Student: Take a neutral bismuth atom, Z = 83, and a point r₀ = 2.5 Å from its nucleus. How does the potential there respond if I move the point, change the element or shorten the screening length? I expect it to fall exponentially with distance and to be proportional to Z.

Lecturer: We will test both expectations in the Thomas–Fermi model, to which all our numbers refer. The nucleus is a fixed point charge Ze. The electrons, of mass m, form a spherical cloud, treated locally as a uniform nonrelativistic Fermi gas at zero temperature without exchange or correlation. Let U(r) be e times the electrostatic potential, zero at infinity. It is the energy of a test charge +e that leaves the cloud undisturbed.

For the neutral atom the chemical potential is zero, so the local Fermi energy equals U and the electron density is n = (2mU)^(3/2)/(3π²ħ³). Poisson's equation outside the nucleus reads ∇²U = e²n/ε₀ in SI units. With a₀ the Bohr radius, substitute

U = Ze²φ(x)/(4πε₀r),  x = r/a,  a = a₀[9π²/(128Z)]^(1/3).  (1)

With primes for d/dx, the screening function obeys

φ″ = φ^(3/2)/x^(1/2),  φ(0) = 1,  φ(∞) = 0.  (2)

For bismuth the screening length is a = 0.107 Å, and our point lies at x₀ = 23.3.

Student: Why shouldn't that φ decay exponentially?

Lecturer: For an exponential, φ″/φ is a positive constant. Here φ″/φ = (φ/x)^(1/2), which goes to zero: the screening weakens as the gas thins. Try a power, φ = Cx^(−k). The exponents match if k + 2 = (3k + 1)/2, so k = 3. The coefficients match if 12C = C^(3/2), so C = 144.

Student: But 144/x³ is infinite at the origin. It cannot be the atom.

Lecturer: It is the limit far out, which we will call the pure tail. Write φ = 144y/x³ and s = ln x. The differential equation becomes

d²y/ds² = 7 dy/ds + 12y(√y − 1).  (3)

Put y = 1 + η and keep terms linear in η. Then d²η/ds² − 7 dη/ds − 6η = 0, which is solved by powers of x with exponents (7 ± √73)/2. The growing power must be absent if y is to approach 1. That leaves the Sommerfeld tail,

φ = (144/x³)[1 − Ax^(−λ) + …],  λ = (√73 − 7)/2 = 0.772.  (4)

Student: A is still free, and you haven't shown that this solution reaches φ(0) = 1.

Lecturer: Problem (2) has at most one solution. The difference of two would vanish at both ends and be convex wherever it is positive, so it could have no positive maximum, whichever way we subtract. It is therefore enough to construct one solution, working inward from the tail.

Define the local exponent p = −d ln φ/d ln x, which tends to 3 in the tail. Equation (2) gives

d ln y/ds = 3 − p,  dp/ds = p + p² − 12√y.  (5)

Substitute y = t⁶ and p = 3t²u, and eliminate s:

du/dt = 8(tu² − 1)/(1 − t²u).  (6)

The tail is the point t = u = 1. Insert the series u = 1 + u₁(1 − t) + u₂(1 − t)² + …. The first order gives u₁² − 18u₁ + 8 = 0. Equation (4) requires 3 − p ≈ λ(1 − y), which selects the root u₁ = 2 − 2λ = 0.456. Each higher order is a linear equation for the next coefficient.

Student: And if u blows up before t reaches zero?

Lecturer: Since u₁ < 1/2, the solution sets off inward below the curve u = t^(−1/2). It cannot cross that curve, which rises inward while (6) gives zero slope on it. Below the curve, u rises inward with a slope that stays bounded near t = 0, so u(0) is finite.

Now (5) gives d ln φ/dt = −6tu/(1 − t²u). Integrate from φ = 1 at t = 0, and use x³φ = 144t⁶:

φ = exp(−6J),  x = 144^(1/3) t² exp(2J),  J = ∫₀ᵗ v u(v)/[1 − v²u(v)] dv.  (7)

As t runs from 0 to 1, x runs from 0 to infinity, so this is the neutral atom. The amplitude A is the limit of (1 − t⁶)x^λ as t → 1.

For the numbers we keep the series through u₂₀. Stopping at u₁₆ instead shifts x, at the t of our point, by less than one part in a thousand. We find A = 13.3, and at our point y₀ = 0.359 and p₀ = 2.30.

Student: What is that in electronvolts?

Lecturer: Equation (1) becomes

U = U∞ y(r/a),  U∞ = 144Ze²a³/(4πε₀r⁴).  (8)

The pure tail at r₀ is U∞ = 5.46 eV, and the full potential is U₀ = 1.96 eV.

Student: Then I object. At our point Ax^(−λ) = 1.17, so the two terms written in (4) give a negative potential. How can that tail predict anything here?

Lecturer: Truncating (4) requires Ax^(−λ) ≪ 1, which our point does not satisfy. But the way the tail is approached gives us bounds. We found 0 < u < t^(−1/2), so 0 < p < 3, and by (5) y rises steadily from 0 to 1. Differentiating (5) once more gives

d²p/ds² = (1 + 2p) dp/ds − 6(3 − p)√y.

If dp/ds were zero or negative anywhere, it would be negative from there outward, and p could not climb to 3. So p rises steadily too, and ln y is a concave function of s.

Now let a change multiply x by κ, the pure tail by R∞ and the potential by R. Then

R = R∞ y(κx₀)/y₀.

Because y rises, R exceeds R∞ for κ > 1 and falls short of it for κ < 1. Because a concave function lies below its tangent, any κ other than 1 gives

R < R∞ κ^(3 − p₀).  (9)

Call the right side the tangent estimate. For small changes, (1) gives

d ln U = d ln Z − (1 + p) d ln r + p d ln a.  (10)

Student: First change, then. Double the distance, to 5.0 Å.

Lecturer: Reason first. The pure tail goes as r^(−4), so R∞ = 1/16 = 0.0625. But κ = 2 moves us to a larger y, which offsets part of the fall. The potential must drop by a factor between 1/16 and the tangent estimate 2^(−1 − p₀) = 0.101.

Now calculate. Equation (7) gives R = 0.0926, so U = 0.181 eV.

Student: I could still fit an exponential to the value and slope of φ at r₀.

Lecturer: That fit is φ ∝ exp(−p₀r/r₀). On doubling r it gives R = exp(−p₀)/2 = 0.0500, which is below our lower bound of 1/16. Its local exponent, p₀r/r₀, grows without limit, whereas that of the atom stays below 3. The ratio of your fit to the atom's potential therefore goes to zero with distance.

Your fit touches the atom's curve at r₀ but soon turns over and plunges, while the atom's curve keeps climbing toward the pure tail and stays below the tangent estimate. The plot shows each potential for bismuth divided by U∞, against distance on logarithmic axes, where the tangent estimate is a straight line. The atom is drawn with the closed approximation y ≈ [1 + Ax^(−λ)/4]^(−4), which reproduces both terms of (4) and differs from (7) by 0.07 percent at r₀.

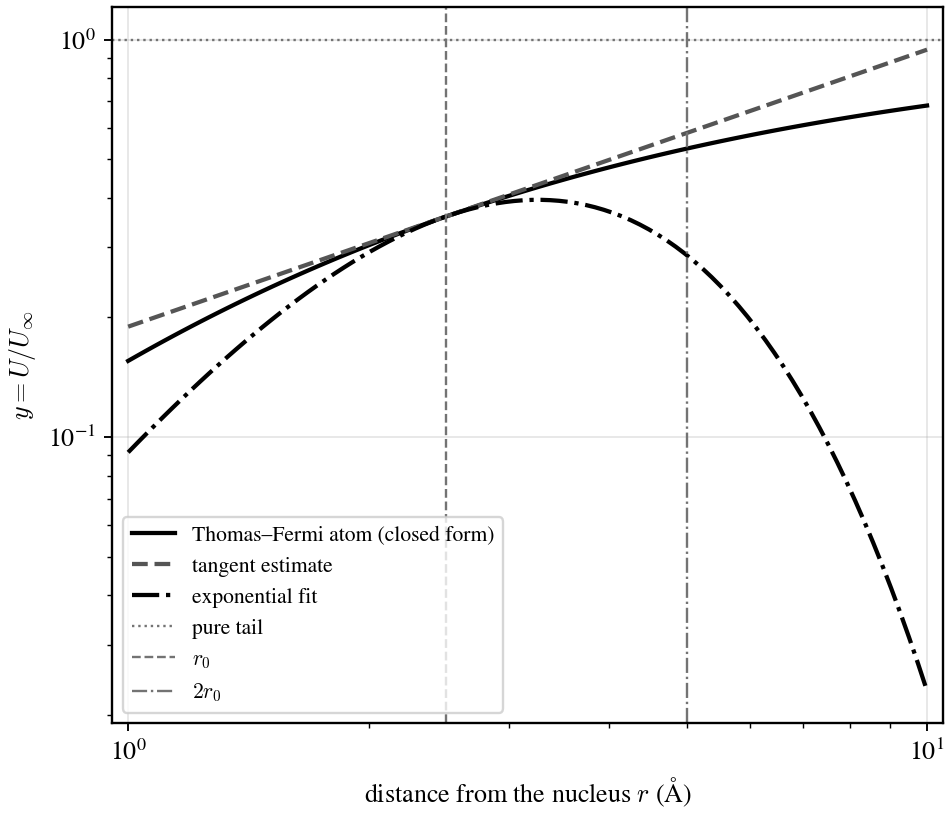

Student: Second change. Go back to r₀ and replace bismuth by arsenic, Z = 33. The nuclear charge is multiplied by 0.398, so surely U is too.

Lecturer: The cloud also expands, since a ∝ Z^(−1/3). The product Za³ in (8) stays fixed, and

U∞ = (81π²/8)[e²/(4πε₀a₀)](a₀/r)⁴

contains no Z at all. So R∞ = 1, and the whole response comes from y. Here κ is the cube root of the charge ratio, 0.735. That is less than 1, so U falls. Equation (10) gives the sensitivity at fixed r:

d ln U/d ln Z = 1 − p/3,

which is 0.232 at our point. Raising the charge ratio to this power gives the tangent estimate, and predicts R below 0.807.

The calculation gives R = 0.791. Removing 60 percent of the nuclear charge, with the electrons that neutralise it, lowers the potential by 21 percent.

Student: So the potential does remember Z, although the pure tail does not.

Lecturer: It remembers Z through the correction in (4). Far out, 1 − p/3 ≈ (λ/3)Ax^(−λ), so the sensitivity fades as r^(−λ). Make the same replacement at r = 25 Å, where Ax^(−λ) = 0.198 for bismuth. To first order in that quantity, (4) predicts

R ≈ 1 − Ax^(−λ)(κ^(−λ) − 1) = 0.947,

and (7) gives R = 0.951.

Student: Third change. Keep bismuth, r₀ and the function φ, but treat the screening length in (1) as adjustable and multiply it by f = 0.9.

Lecturer: That compresses the cloud. More of its charge lies inside every radius, so by Gauss's law the field is weaker all the way from r₀ to infinity, and U must fall. The pure tail goes as a³, giving R∞ = f³ = 0.729. Since κ = 1/f exceeds 1, this is a lower bound. The upper bound from (9) is f^(p₀) = 0.785.

The calculation gives R = 0.783. Shortening the screening length by 10 percent lowers the potential by 22 percent.

Student: That looks inconsistent. With arsenic a grew and U fell. Now a shrinks and U falls again.

Lecturer: With arsenic, two terms of (10) acted together. The smaller charge lowered U and the longer screening length raised it. For a small change of Z at our point, the second term cancels the fraction p₀/3 = 0.768 of the first. In the third change Z is fixed, and the screening term acts alone.

Student: Fourth change, a collision. Aim a classical test charge +e head-on at the fixed atom, with kinetic energy U₀ at infinity, so that it turns round at r₀. Now double its energy. Against a bare nucleus the closest approach would halve.

Lecturer: The turning point moves inward to κr₀, where κ is set by R = 2. A pure r^(−4) potential is steeper than the Coulomb potential and gives κ = 2^(−1/4) = 0.841. The tangent estimate gives κ = 2^(−1/(1 + p₀)) = 0.811. By (9) the potential lies below that estimate, so it has not yet doubled there, and the charge must go further in.

Solving R = 2 with (7) gives κ = 0.808, a closest approach of 2.02 Å.

Student: The pure tail missed in all four cases. How far out must I go before it holds to a stated tolerance?

Lecturer: Make that tolerance the fifth change. Let δ = 1 − y be the fraction by which U falls short of U∞. At our point δ = 0.641. Ask first for δ₁ = 0.1, then for half of that, δ₂ = 0.05. By (4), δ ≈ Ax^(−λ), so the required distance goes as δ^(−1/λ). Halving the tolerance should multiply it by 2^(1/λ) = 2.45, which is more than 2 because λ < 1.

The next order tells us the sign of the error in that prediction. Put z = Ax^(−λ) and y = 1 − z + bz² into (3). The terms in z² give

(4λ² + 14λ − 6)b = 9/2,  so b = 0.626.

Since b is positive, z ≈ δ(1 + bδ) falls by more than half when δ is halved. The distance factor rises to about

2^(1/λ)[1 + b(δ₁ − δ₂)/λ] = 2.55.

For the calculation, put t = (1 − δ)^(1/6) in (7). The two distances for bismuth are 55.5 Å and 142 Å, and their ratio is 2.56. As the tolerance tends to zero, the factor for each halving tends to 2^(1/λ): the screening function decays as a power of distance, and its relative departure from 144/x³ does so too.